# Mie–Grüneisen–Debye equation of state and its high-temperature limit

## 1. Premises and conventions

The sample is one mole of formula units with $n$ atoms each. $V$ is the molar volume and $R=N_Ak_B$. The stress is hydrostatic, $V$ is taken as the one strain variable, and
$$P=-\left(\frac{\partial F}{\partial V}\right)_T .$$

**Premise A (separation).** The Helmholtz energy is
$$F(V,T)=F_{\rm st}(V)+F_{\rm vib}(V,T).$$
$F_{\rm st}$ is the energy of the lattice with its nuclei at rest. Electronic excitations and defects are left out.

**Premise B (quasi-harmonic vibrations).** At each fixed $V$ the vibrations are $3nN_A$ independent harmonic oscillators. Their frequencies depend on $V$ but not on $T$.

**Premise C (one scale).** All frequencies share one volume-dependent factor:
$$\hbar\omega_i(V)=a_i\,k_B\theta(V),$$
with positive numbers $a_i$ independent of $V$ and $T$. The characteristic temperature $\theta(V)$ is positive and differentiable.

**Definition.** The Grüneisen parameter is
$$\gamma(V)=-\frac{d\ln\theta}{d\ln V}.$$
By Premise C it is the same for every mode and depends on $V$ alone.

**Energy zero.** $E_{\rm vib}$ includes the zero-point energy. $E_{\rm th}$ denotes the vibrational energy without it, so $E_{\rm th}\to0$ as $T\to0$.

## 2. The scaling form of the free energy

For one oscillator put $t=\hbar\omega/(k_BT)$. The levels $(m+\tfrac12)\hbar\omega$, $m=0,1,2,\dots$, form a geometric series in the partition function:
$$Z=\sum_{m=0}^{\infty}e^{-(m+1/2)t}=\frac{e^{-t/2}}{1-e^{-t}}=\frac{1}{2\sinh(t/2)} .$$
Its free energy is therefore
$$-k_BT\ln Z=k_BT\ln\left[2\sinh(t/2)\right].$$

With Premise C, $t=a_ix$ where $x=\theta(V)/T$. Summing over the oscillators,
$$F_{\rm vib}=T\,f(x),\qquad f(x)=k_B\sum_i\ln\left[2\sinh(a_ix/2)\right].$$
Volume and temperature enter $f$ through the single ratio $x$.

## 3. The Mie–Grüneisen relation

**Energy.** Since $(\partial x/\partial T)_V=-x/T$,
$$\left(\frac{\partial F_{\rm vib}}{\partial T}\right)_V=f(x)-x f'(x).$$
The entropy is minus this derivative. Hence
$$E_{\rm vib}=F_{\rm vib}-T\left(\frac{\partial F_{\rm vib}}{\partial T}\right)_V=Tx f'(x)=\theta f'(x).$$

**Pressure.** Since $(\partial x/\partial V)_T=(1/T)\,d\theta/dV$,
$$-\left(\frac{\partial F_{\rm vib}}{\partial V}\right)_T=-f'(x)\frac{d\theta}{dV}.$$
The definition of $\gamma$ gives $d\theta/dV=-\gamma\theta/V$, so the right-hand side is
$$\frac{\gamma}{V}\,\theta f'(x)=\frac{\gamma E_{\rm vib}}{V}.$$

With $P_{\rm st}=-dF_{\rm st}/dV$ the result is
$$\boxed{P(V,T)=P_{\rm st}(V)+\frac{\gamma(V)}{V}E_{\rm vib}(V,T)}$$

The derivation used $F_{\rm vib}=Tf(\theta/T)$ and no particular choice of the numbers $a_i$.

**Closing the equation in $V$.** The functions $\theta(V)$ and $\gamma(V)$ may not be chosen independently. If the model takes
$$\gamma=\gamma_0\left(\frac{V}{V_0}\right)^q,\qquad q\neq0,$$
then integration of $d\ln\theta=-\gamma\,d\ln V$ from $V_0$ gives
$$\theta(V)=\theta_0\exp\left[\frac{\gamma_0-\gamma(V)}{q}\right].$$
For constant $\gamma=\gamma_0$ the same integration gives $\theta=\theta_0(V/V_0)^{-\gamma_0}$.

## 4. Two spectra

**Einstein model.** All $a_i=1$ and $\theta=\theta_E$. Then
$$f(x)=3nR\ln\left[2\sinh(x/2)\right],\qquad f'(x)=\frac{3nR}{2}\coth\frac{x}{2}.$$
The identity
$$\frac12\coth\frac{x}{2}=\frac12+\frac{1}{e^x-1}$$
separates the zero-point energy:
$$E_{\rm vib}=\frac{3nR\theta_E}{2}+\frac{3nR\theta_E}{e^{\theta_E/T}-1}.$$

**Debye model.** The frequencies are distributed with density proportional to $\omega^2$ up to a cutoff $\omega_D$, and $k_B\theta=\hbar\omega_D$. Normalised to $3nN_A$ modes, the density is $9nN_A\omega^2/\omega_D^3$. In the variable $t=\hbar\omega/(k_BT)$,
$$f(x)=\frac{9nR}{x^3}\int_0^x t^2\ln\left[2\sinh(t/2)\right]dt .$$

Integrate by parts. The boundary term at $t=0$ vanishes because $t^3\ln t\to0$:
$$\int_0^x t^2\ln\left[2\sinh(t/2)\right]dt=\frac{x^3}{3}\ln\left[2\sinh(x/2)\right]-\frac13\int_0^x t^3\left[\frac12+\frac1{e^t-1}\right]dt .$$
Define the Debye function
$$D(x)=\frac{3}{x^3}\int_0^x\frac{t^3}{e^t-1}\,dt .$$
Then
$$f(x)=nR\left\{3\ln\left[2\sinh(x/2)\right]-\frac{3x}{8}-D(x)\right\}.$$

For the energy, differentiate the definition of $D$:
$$xD'(x)=-3D(x)+\frac{3x}{e^x-1}.$$
Therefore
$$xf'(x)=nR\left\{\frac{3x}{2}+\frac{3x}{e^x-1}-\frac{3x}{8}+3D(x)-\frac{3x}{e^x-1}\right\}=nR\left\{\frac{9x}{8}+3D(x)\right\}.$$
Multiplication by $T$ gives
$$E_{\rm vib}=\frac98nR\theta+3nRT\,D(\theta/T).$$
The first term is the zero-point energy; the second is $E_{\rm th}$.

## 5. Cold pressure and thermal pressure

The zero-point energy depends on $V$ through $\theta$ and so contributes to the pressure at $T=0$. Collect it with the static part. For the Debye model,
$$P_{\rm cold}(V)=P_{\rm st}(V)+\frac{3nR\gamma}{V}\,\frac{3\theta}{8},\qquad P=P_{\rm cold}(V)+P_{\rm th}(V,T),$$
with
$$P_{\rm th}=\frac{\gamma E_{\rm th}}{V}=\frac{3nR\gamma}{V}\,T\,D(\theta/T).$$
For the Einstein model the zero-point pressure is $(3nR\gamma/V)(\theta_E/2)$, and
$$P_{\rm th}=\frac{3nR\gamma}{V}\,\frac{\theta_E}{e^{\theta_E/T}-1}.$$
Here $\gamma$ is formed with $\theta_E$.

## 6. Bounds on the thermal energy of one oscillator

The partial-fraction expansion of the hyperbolic cotangent gives, for real $t>0$,
$$\frac{t}{e^t-1}=\frac t2\coth\frac t2-\frac t2=1-\frac t2+\sum_{k=1}^{\infty}\frac{2t^2}{t^2+b_k^2},\qquad b_k=2\pi k .$$
Compare each term with its value when $t^2$ is dropped from the denominator:
$$0<\frac{2t^2}{b_k^2}-\frac{2t^2}{t^2+b_k^2}=\frac{2t^4}{b_k^2(t^2+b_k^2)}<\frac{2t^4}{b_k^4}.$$
The sums $\sum k^{-2}=\pi^2/6$ and $\sum k^{-4}=\pi^4/90$ yield
$$\sum_{k=1}^{\infty}\frac{2}{b_k^2}=\frac1{12},\qquad \sum_{k=1}^{\infty}\frac{2}{b_k^4}=\frac1{6!}.$$
Summing the inequalities over $k$,
$$0<1-\frac t2+\frac{t^2}{12}-\frac{t}{e^t-1}<\frac{t^4}{6!}\qquad(t>0).$$

This is the Einstein expansion with a bound on its remainder. For the Debye model, multiply by $3t^2/x^3$ and integrate from $0$ to $x$. The terms become
$$\frac3{x^3}\int_0^xt^2dt=1,\quad \frac3{x^3}\int_0^x\frac{t^3}{2}dt=\frac{3x}{8},\quad \frac3{x^3}\int_0^x\frac{t^4}{12}dt=\frac{x^2}{20},\quad \frac3{x^3}\int_0^x\frac{t^6}{6!}dt=\frac{3x^4}{7\cdot6!}.$$
Hence
$$0<1-\frac{3x}{8}+\frac{x^2}{20}-D(x)<\frac{3x^4}{7\cdot6!}\qquad(x>0).$$

## 7. High-temperature limit

Insert the bounds into the thermal pressures of Section 5 and hold $V$ fixed.

**Debye:**
$$\boxed{P_{\rm th}=\frac{3nR\gamma}{V}\left(T-\frac{3\theta}{8}+\frac{\theta^2}{20T}-\delta_D\right),\qquad 0<\delta_D<\frac{3\theta^4}{7\cdot6!\,T^3}}$$

**Einstein:**
$$\boxed{P_{\rm th}=\frac{3nR\gamma}{V}\left(T-\frac{\theta_E}{2}+\frac{\theta_E^2}{12T}-\delta_E\right),\qquad 0<\delta_E<\frac{\theta_E^4}{6!\,T^3}}$$

Both remainders vanish at least as fast as $T^{-3}$ when $T\to\infty$. Since they are positive, the three-term formulas lie above the full model pressures if $\gamma>0$.

**Role of the zero-point term.** The Debye zero-point pressure is $(3nR\gamma/V)(3\theta/8)$. It cancels the term linear in $\theta$, so
$$P=P_{\rm st}+\frac{3nR\gamma}{V}\left(T+\frac{\theta^2}{20T}-\delta_D\right).$$
The same cancellation in the Einstein model leaves $T+\theta_E^2/(12T)-\delta_E$ in the bracket. The term $-3\theta/8$ or $-\theta_E/2$ therefore belongs with $P_{\rm cold}$, not with $P_{\rm st}$.

**Matching the two models.** Let $\theta_E=c\,\theta$ with constant $c$, so that both models have the same $\gamma$. The terms in $1/T$ agree if $c^2/12=1/20$, that is,
$$\theta_E=\sqrt{\frac35}\,\theta .$$
With a common $P_{\rm st}$, the total pressures then differ by $(3nR|\gamma|/V)|\delta_D-\delta_E|$. The bound on $\delta_E$ becomes $(3/5)^2\theta^4/(6!\,T^3)$, which is below the bound on $\delta_D$ because $(3/5)^2<3/7$. Both remainders are positive, so for $\gamma>0$ the total pressures differ by less than
$$\frac{3nR\gamma}{V}\,\frac{3\theta^4}{7\cdot6!\,T^3}.$$
The thermal parts alone keep a difference that does not vanish:
$$P_{\rm th}^{D}-P_{\rm th}^{E}\to\frac{3nR\gamma\theta}{V}\left(\frac12\sqrt{\frac35}-\frac38\right)\qquad(T\to\infty).$$
It is compensated by the opposite difference of the zero-point pressures.

## 8. Reference to an isotherm

Subtract the equation of state at a reference temperature $T_0$ from that at $T$, at the same $V$. $P_{\rm cold}$ drops out:
$$P(V,T)=P(V,T_0)+\frac{3nR\gamma}{V}\left[T\,D(\theta/T)-T_0\,D(\theta/T_0)\right].$$
Here $\theta$ and $\gamma$ take their values at the common volume $V$. An isotherm $P(V,T_0)$, together with $\theta(V)$, thus fixes the pressure at every other temperature within the model.

## 9. Illustration: a Debye model of MgO at 2000 K

The number of atoms in the formula unit is $n=$ 2. The parameters at the volume considered are assumed: Debye temperature $\theta=$ 770 K, Grüneisen parameter $\gamma=$ 1.5, and volume per formula unit $v=$ 19 Å³, with $V=N_Av$. The results belong to this model.

Temperature $T$ is varied in the plot of the Debye thermal pressure and its high-temperature approximations, with $\theta=$ 770 K, $\gamma=$ 1.5 and $v=$ 19 Å³ held fixed. The three-term formula runs close to the integral result at the upper end but turns upward on cooling, where the two-term formula becomes negative. The term in $T$ alone stays well above the integral result even at the upper end.

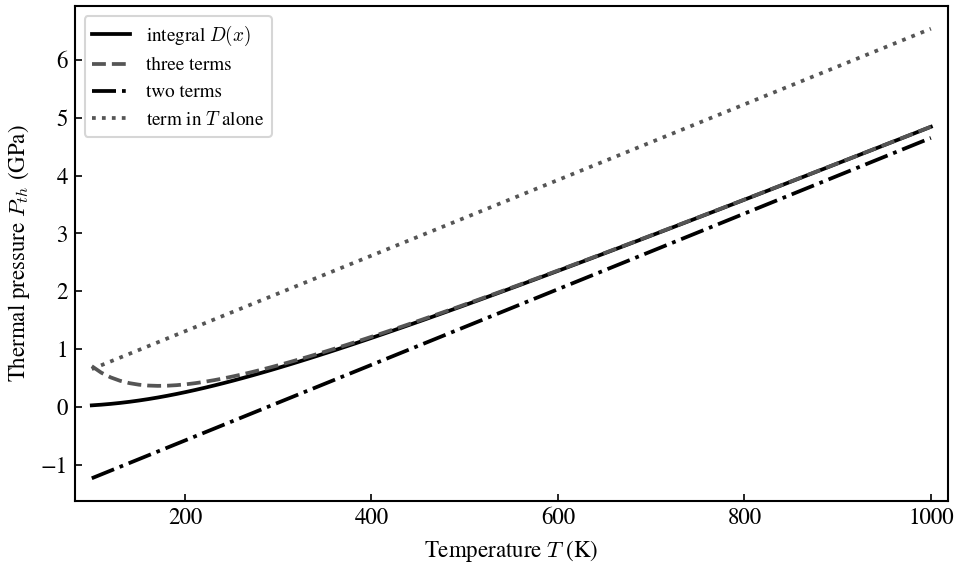

**Scale.** The ratio is $x=\theta/T=$ 0.385, and the prefactor is $3nR\gamma/V=$ 6.54 MPa/K.

| Contribution | Pressure (GPa) |
|---|---|
| term in $T$ | 13.1 |
| term $-3\theta/8$ | −1.89 |
| term $\theta^2/(20T)$ | 0.0969 |
| sum of the three terms | 11.288 |
| $P_{\rm th}$ with the integral $D(x)$ | 11.288 |

The three-term sum exceeds the integral result by 0.171 MPa. The bound of Section 7 allows at most 0.1711 MPa.

**Zero-point part.** It adds 1.89 GPa to $P_{\rm st}$. The whole vibrational pressure $\gamma E_{\rm vib}/V$ is 13.2 GPa.

**Einstein model.** The matched temperature is $\theta_E=$ 596 K. Its thermal pressure is 11.2 GPa, below the Debye value by 62 MPa.

**From a reference isotherm.** At $T_0=$ 300 K the integral gives $P_{\rm th}=$ 0.675 GPa. Heating at constant volume from $T_0$ to $T$ therefore raises the pressure by 10.6 GPa.

**Sensitivity to $\theta$.** The compiled Debye temperature of MgO is 945 K (listed by Råsander 2015, temperature not stated). Put in place of the assumed one, with $\gamma$ and $V$ unchanged, it gives $P_{\rm th}=$ 10.9 GPa at 2000 K, lower by 0.380 GPa.